# How the exchange potential of hydrogen responds to five changes

What happens to the exchange energy and potential of the H atom if I raise the nuclear charge, add a second electron, remove part of the electron, depolarise its spin, or apply an electric field? For each change I first predict the effect and then calculate it, with exchange in the local spin-density approximation (LSDA) alongside.

## Premises and the starting result

I use Hartree atomic units (energies in hartree, lengths in bohr), a fixed point nucleus of charge $Z$, nonrelativistic electrons, collinear spins and real orbitals. I include no correlation functional. Potentials are potential energies of an electron, and the Hartree and exchange potentials vanish at infinity. For a density $n$,

$$v_H[n](\mathbf r)=\int\frac{n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r',\qquad E_H[n]=\frac12\int n\,v_H[n]\,d^3r .$$

"Exact exchange" (EXX) is the name of the Fock energy of the Kohn–Sham orbitals,

$$E_x=-\frac12\sum_\sigma\iint\frac{\gamma_\sigma(\mathbf r,\mathbf r')^2}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',\qquad \gamma_\sigma=\sum_i f_{i\sigma}\,\phi_{i\sigma}(\mathbf r)\,\phi_{i\sigma}(\mathbf r').$$

In a determinant the occupations $f_{i\sigma}$ are 0 or 1. In changes 3 and 4 I keep this formula, by convention, for fractional occupations.

Let each spin have at most one occupied orbital, without nodes. Then $\gamma_\sigma^2=n_\sigma(\mathbf r)\,n_\sigma(\mathbf r')$, and I get the energy and, in each occupied channel, its derivative:

$$E_x=-\sum_\sigma E_H[n_\sigma],\qquad v_{x\sigma}=-v_H[n_\sigma].\tag{1}$$

For one electron this is $E_x=-E_H$ and $v_x=-v_H$. For a singlet with both electrons in the same spatial orbital, $n_\sigma=n/2$, so $E_x=-E_H/2$ and $v_x=-v_H/2$. With $N$ electrons, both cases read $E_x=-E_H/N$.

The optimised effective potential is defined as $\delta E_x/\delta n_\sigma$, so it is (1). The Slater potential, $-n_\sigma^{-1}\int\gamma_\sigma^2/|\mathbf r-\mathbf r'|\,d^3r'$, reduces to (1) by the same factorisation. The Fock exchange operator acts on the occupied orbital as $\hat K\phi=-v_H[n_\sigma]\,\phi$, so Hartree–Fock has the same occupied orbital and energy. The Krieger–Li–Iafrate and localised Hartree–Fock potentials add to the Slater potential terms proportional to the occupied matrix elements of $v_x-\hat K$. The single such element is zero here, so these two coincide with (1) as well.

## The reference atom

I take $\phi=(z^3/\pi)^{1/2}e^{-zr}$, with kinetic energy $z^2/2$ and nuclear attraction $-Zz$. When I relax the orbital in changes 1 and 2, I minimise over $z$, and the results belong to this family of exponentials. By the shell theorem the potential of $\phi^2$ is

$$u(r)=\frac1r\int_0^r4\pi s^2\phi^2\,ds+\int_r^\infty4\pi s\,\phi^2\,ds=\frac1r-\Big(z+\frac1r\Big)e^{-2zr},$$

and $\int\phi^2u\,d^3r=5z/8$. With occupations $f_\uparrow$ and $f_\downarrow$, (1) becomes

$$v_{x\sigma}=-f_\sigma u,\qquad E_x=-\frac{5z}{16}\sum_\sigma f_\sigma^2,\qquad E_H=\frac{5z}{16}(f_\uparrow+f_\downarrow)^2.\tag{2}$$

A filled channel therefore has

$$v_x(r)=-\frac1r+\Big(z+\frac1r\Big)e^{-2zr},$$

with $v_x(0)=-z$ and a tail $-1/r$. The exchange energy is $-5z/16$ for one electron and $-5z/8$ for the pair.

LSDA exchange, marked L, is defined by

$$E_x^L=-\frac34\Big(\frac6\pi\Big)^{1/3}\sum_\sigma\int n_\sigma^{4/3}\,d^3r,\qquad v_{x\sigma}^L=-\Big(\frac{6n_\sigma}{\pi}\Big)^{1/3}.$$

Since $\int\phi^{8/3}d^3r=27z/(64\pi^{1/3})$,

$$v_{x\sigma}^L=-b\,z\,f_\sigma^{1/3}e^{-2zr/3},\qquad E_x^L=-c\,z\sum_\sigma f_\sigma^{4/3},\tag{3}$$

where $b=(6/\pi^2)^{1/3}$ = 0.8471 and $c=81b/256$ = 0.2680.

The reference is hydrogen with $Z=z=1$, $f_\uparrow=1$ and $f_\downarrow=0$. Its exchange energy is -0.3125 in EXX and -0.2680 in LSDA. For at most one electron there is no electron repulsion, so I call $S=E_H+E_x$ the self-interaction residue. In the reference atom $S=0$ for EXX, while LSDA leaves $\Delta=5/16-c$ = 0.0445.

## Change 1: raise the nuclear charge from 1 to 3

**Prediction.** By (1) the Hartree and exchange potentials cancel, so the EXX orbital is hydrogenic with $z=Z$. All lengths shrink threefold, and a Coulomb energy is an inverse length. The exchange energy and the depth of the well should triple. The tail should stay at $-1/r$, because it counts one electron. In LSDA, $n^{1/3}$ is also an inverse length, so I expect the same relative error and three times the residue.

**Calculation.** At $z=3$, (2) gives $v_x(0)=-3$ and $E_x$ = -0.9375. Equation (3) gives $v_x^L(0)$ = -2.541 and $E_x^L$ = -0.8041. The ratio $E_x^L/E_x=16c/5$ = 0.858 contains no $z$, and the residue $z\Delta$ grows to 0.1334.

If I let the LSDA orbital relax, I minimise

$$E^L(z)=\frac{z^2}{2}-(Z-\Delta)\,z,$$

which gives $z=Z-\Delta$. The residue acts as a screening charge that is independent of $Z$. The mean radius $3/(2z)$ exceeds the hydrogenic one by the fraction $\Delta/(Z-\Delta)$, which falls from 4.65 % at $Z=1$ to 1.50 % at $Z=3$. The residue thus grows with $Z$ while the relative distortion of the orbital shrinks.

## Change 2: add an electron of opposite spin

**Prediction.** Exchange in (1) acts within one spin channel. With the orbital frozen, the second electron leaves $v_x$ unchanged, doubles $E_x$ and doubles $v_H$. The uncancelled potential $v_H+v_x=u$ is repulsive, so the orbital should then expand and the exchange well become shallower. The repulsion $5z/8$, shared by two electrons, has the form of a nuclear charge lowered by $5/16$. I expect the well to lose that much depth, and $E_x$ to grow by less than a factor of 2.

**Calculation.** For the singlet, (2) gives

$$E(z)=z^2-2Zz+\frac{5z}{4}-\frac{5z}{8},$$

with its minimum at $z=Z-5/16$. For H⁻, $v_x(0)$ rises from $-1$ to -0.6875. The exchange energy becomes -0.4297, which is 1.375 times that of the atom.

LSDA replaces the last term by $-2cz$, which moves the minimum to $z=Z-5/16-\Delta$ = 0.643. Between the relaxed atom and the relaxed anion, $v_x^L(0)$ rises from -0.809 to -0.545, and $E_x^L$ grows by the factor 1.346.

The total potential $v_s=-Z/r+v_H+v_x$ of the anion is, in the two cases,

$$v_s=-\Big(z+\frac1r\Big)e^{-2zr},\qquad v_s^L=\frac1r-2\Big(z+\frac1r\Big)e^{-2zr}-bz\,e^{-2zr/3}.$$

The EXX potential is negative at every radius, because exchange removes one of the two units of charge in the Hartree tail. The LSDA exchange potential decays exponentially and removes none. At its relaxed exponent, $v_s^L$ changes sign at $r$ = 1.50 bohr and approaches $+1/r$ far out.

## Change 3: remove part of the electron

I set $f_\uparrow=f$ and $f_\downarrow=0$ and hold $Z=z=1$. This describes a statistical mixture of the atom and a bare proton, whose mean energy is $-f/2$. Each functional gives $-f/2+S$.

**Prediction.** In EXX both $E_H$ and $E_x$ scale as $f^2$, so they should keep cancelling, and halving $f$ should halve the well. The LSDA well scales as $f^{1/3}$ and should lose about a fifth of its depth. LSDA exchange, scaling as $f^{4/3}$, fades more slowly than the Hartree energy. Its residue, positive at $f=1$, must therefore turn negative as $f$ falls.

**Calculation.** Equations (2) and (3) give

$$S(f)=0,\qquad S^L(f)=\frac{5}{16}f^2-c\,f^{4/3}.$$

The LSDA residue changes sign at $f=(16c/5)^{3/2}$ = 0.794 and equals -0.0282 at $f=1/2$. At that occupation the potential at the nucleus is $-1/2$ in EXX and -0.672 in LSDA, so LSDA now has the deeper well.

The slope of the energy with $f$ is the expectation value of the Kohn–Sham Hamiltonian in the frozen orbital. It is $-1/2$ in EXX for every $f$. In LSDA it is

$$\frac{dE^L}{df}=-\frac12+\frac58f-\frac43c\,f^{1/3},$$

which equals -0.232 at $f=1$.

As a consequence, take one electron shared equally between two infinitely distant protons, with the frozen 1s shape on each. In EXX it has the same energy as an electron on one proton. In LSDA the shared state lies lower by $S^L(1)-2S^L(1/2)$ = 2.75 eV.

## Change 4: depolarise the spin

I keep one electron and $Z=z=1$, and set $f_\uparrow=(1+p)/2$ and $f_\downarrow=(1-p)/2$. This mixes two degenerate ground states, so the mean energy is $-1/2$ for every polarisation $p$, and any residue is an error of the functional.

**Prediction.** The total density is unchanged, and with it $E_H$. An exchange energy proportional to $\sum_\sigma f_\sigma^k$ is multiplied by $2^{1-k}$ when $p$ goes from 1 to 0. EXX has $k=2$ and should lose half of its exchange energy. LSDA has $k=4/3$ and should lose about a fifth. Both total energies should rise, that of EXX by more.

**Calculation.** From (2) and (3),

$$S(p)=\frac{5}{32}(1-p^2),\qquad S^L(p)=\frac5{16}-c\left[\Big(\frac{1+p}{2}\Big)^{4/3}+\Big(\frac{1-p}{2}\Big)^{4/3}\right].$$

Between $p=1$ and $p=0$ the energy rises by 4.25 eV in EXX and by 1.50 eV in LSDA. The two residues are equal at $p$ = 0.730. At $p=0$ EXX has the larger error, 0.1562 hartree against 0.0998 hartree.

The EXX residue equals $(5/8)f_\uparrow f_\downarrow$. This is the Hartree repulsion between the up and down parts of the density, which (1) does not cancel and which neither member of the mixture contains. At $p=0$ I have $E_x=-E_H/2$ with $N=1$, so the form $E_x=-E_H/N$ needs its premise of integer occupations.

## Change 5: apply a weak electric field

I return to the reference atom and add the potential $Fx$, with $x=r\cos\theta$ and $F>0$. I work to first order in $F$ and evaluate both functionals on the same perturbed hydrogen density.

**Prediction.** The cloud shifts towards negative $x$, so the induced Hartree potential opposes the applied one. By (1), the induced exchange potential must reinforce it. For the size I use Ehrenfest's theorem: the mean force on the electron vanishes in a stationary state, so $\int n\,x/r^3\,d^3r=-F$. This integral is also the slope $\partial_xv_H$ at the nucleus. The exchange potential should therefore acquire the slope $+F$ there, as large as the applied one.

The LSDA response is $\delta v_x^L=v_x^L\,\delta n/(3n)$. It should have the same sign, but it decays with the density and can have no dipole tail.

**Calculation.** With $H_0=-\nabla^2/2-1/r$, the first-order equation $(H_0+1/2)\,\delta\phi=-Fx\phi$ is solved by $\delta\phi=-F(r+r^2/2)\cos\theta\,\phi$. Hence

$$\delta n=-\frac{2F}{\pi}\Big(r+\frac{r^2}{2}\Big)e^{-2r}\cos\theta .$$

The dipole term of the multipole expansion gives $\delta v_x=-\delta v_H=F\,w(r)\cos\theta$, with

$$w=\frac83\left[\frac1{r^2}\int_0^r s^3\Big(s+\frac{s^2}{2}\Big)e^{-2s}ds+r\int_r^\infty\Big(s+\frac{s^2}{2}\Big)e^{-2s}ds\right].$$

Carrying out the integrals,

$$w=\frac{9}{2r^2}-\Big(r^2+5r+9+\frac9r+\frac{9}{2r^2}\Big)e^{-2r}.$$

Near the nucleus $w\to r$, which is the predicted slope. Far out $w\to9/(2r^2)$, the potential of an induced dipole with polarisability $9/2$.

The LSDA counterpart is

$$w^L=\frac{2b}{3}\Big(r+\frac{r^2}{2}\Big)e^{-2r/3},$$

with slope $2b/3$ = 0.565 at the nucleus. The uncancelled potential $\delta v_H+\delta v_x^L=F(w^L-w)\cos\theta$ therefore screens 43.5 % of the applied field at that point, although the atom has a single electron. At $r$ = 4 bohr LSDA overshoots instead, with $w^L$ = 0.471 against $w$ = 0.265. Far out the Hartree dipole is left uncancelled.

The LSDA response is too weak near the nucleus, too strong between $r$ = 2.0 and 9.8 bohr, and too weak again beyond, where it decays exponentially while the EXX response keeps its tail $9/(2r^2)$. I plot $w$ and $w^L$ on a logarithmic scale, both for the same perturbed hydrogen density with $Z=z=1$. Since $w$ cancels the induced Hartree potential exactly, any gap between the curves means that the electron in LSDA responds to its own induced charge.

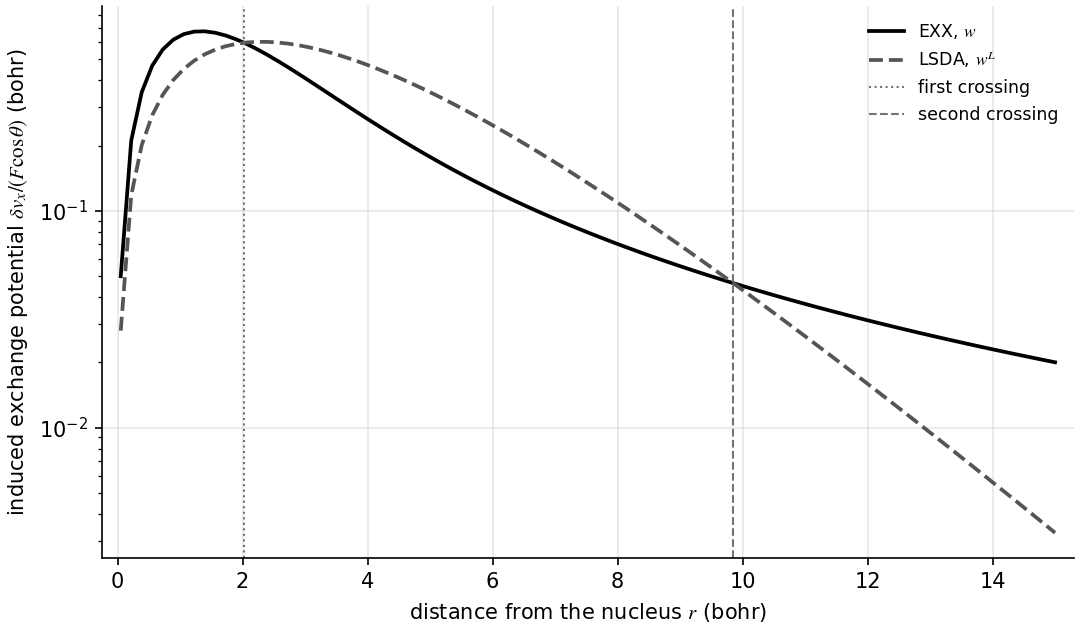

## The five responses together

| Change | Quantity | EXX | LSDA |
|---|---|---|---|
| $Z$ from 1 to 3, with $z=Z$ | factor on $E_x$ | 3 | 3 |
| second electron, $z$ relaxed | factor on $E_x$ | 1.375 | 1.346 |
| $f$ from 1 to 1/2 | factor on $E_x$ | 1/4 | 0.397 |
| $p$ from 1 to 0 | factor on $E_x$ | 1/2 | 0.794 |
| field $F$ | slope of $\delta v_x$ at the nucleus, divided by $F$ | 1 | 0.565 |

Both functionals are linear in $z$ and additive over spins, so at a common exponent their exchange energies change by the same factor in changes 1 and 2. They differ in the power of the occupation, 2 against 4/3, which sets the outcome of changes 3 and 4. In change 5 the EXX response is a Coulomb integral over the whole induced density, whereas the LSDA response follows the induced density at the same point.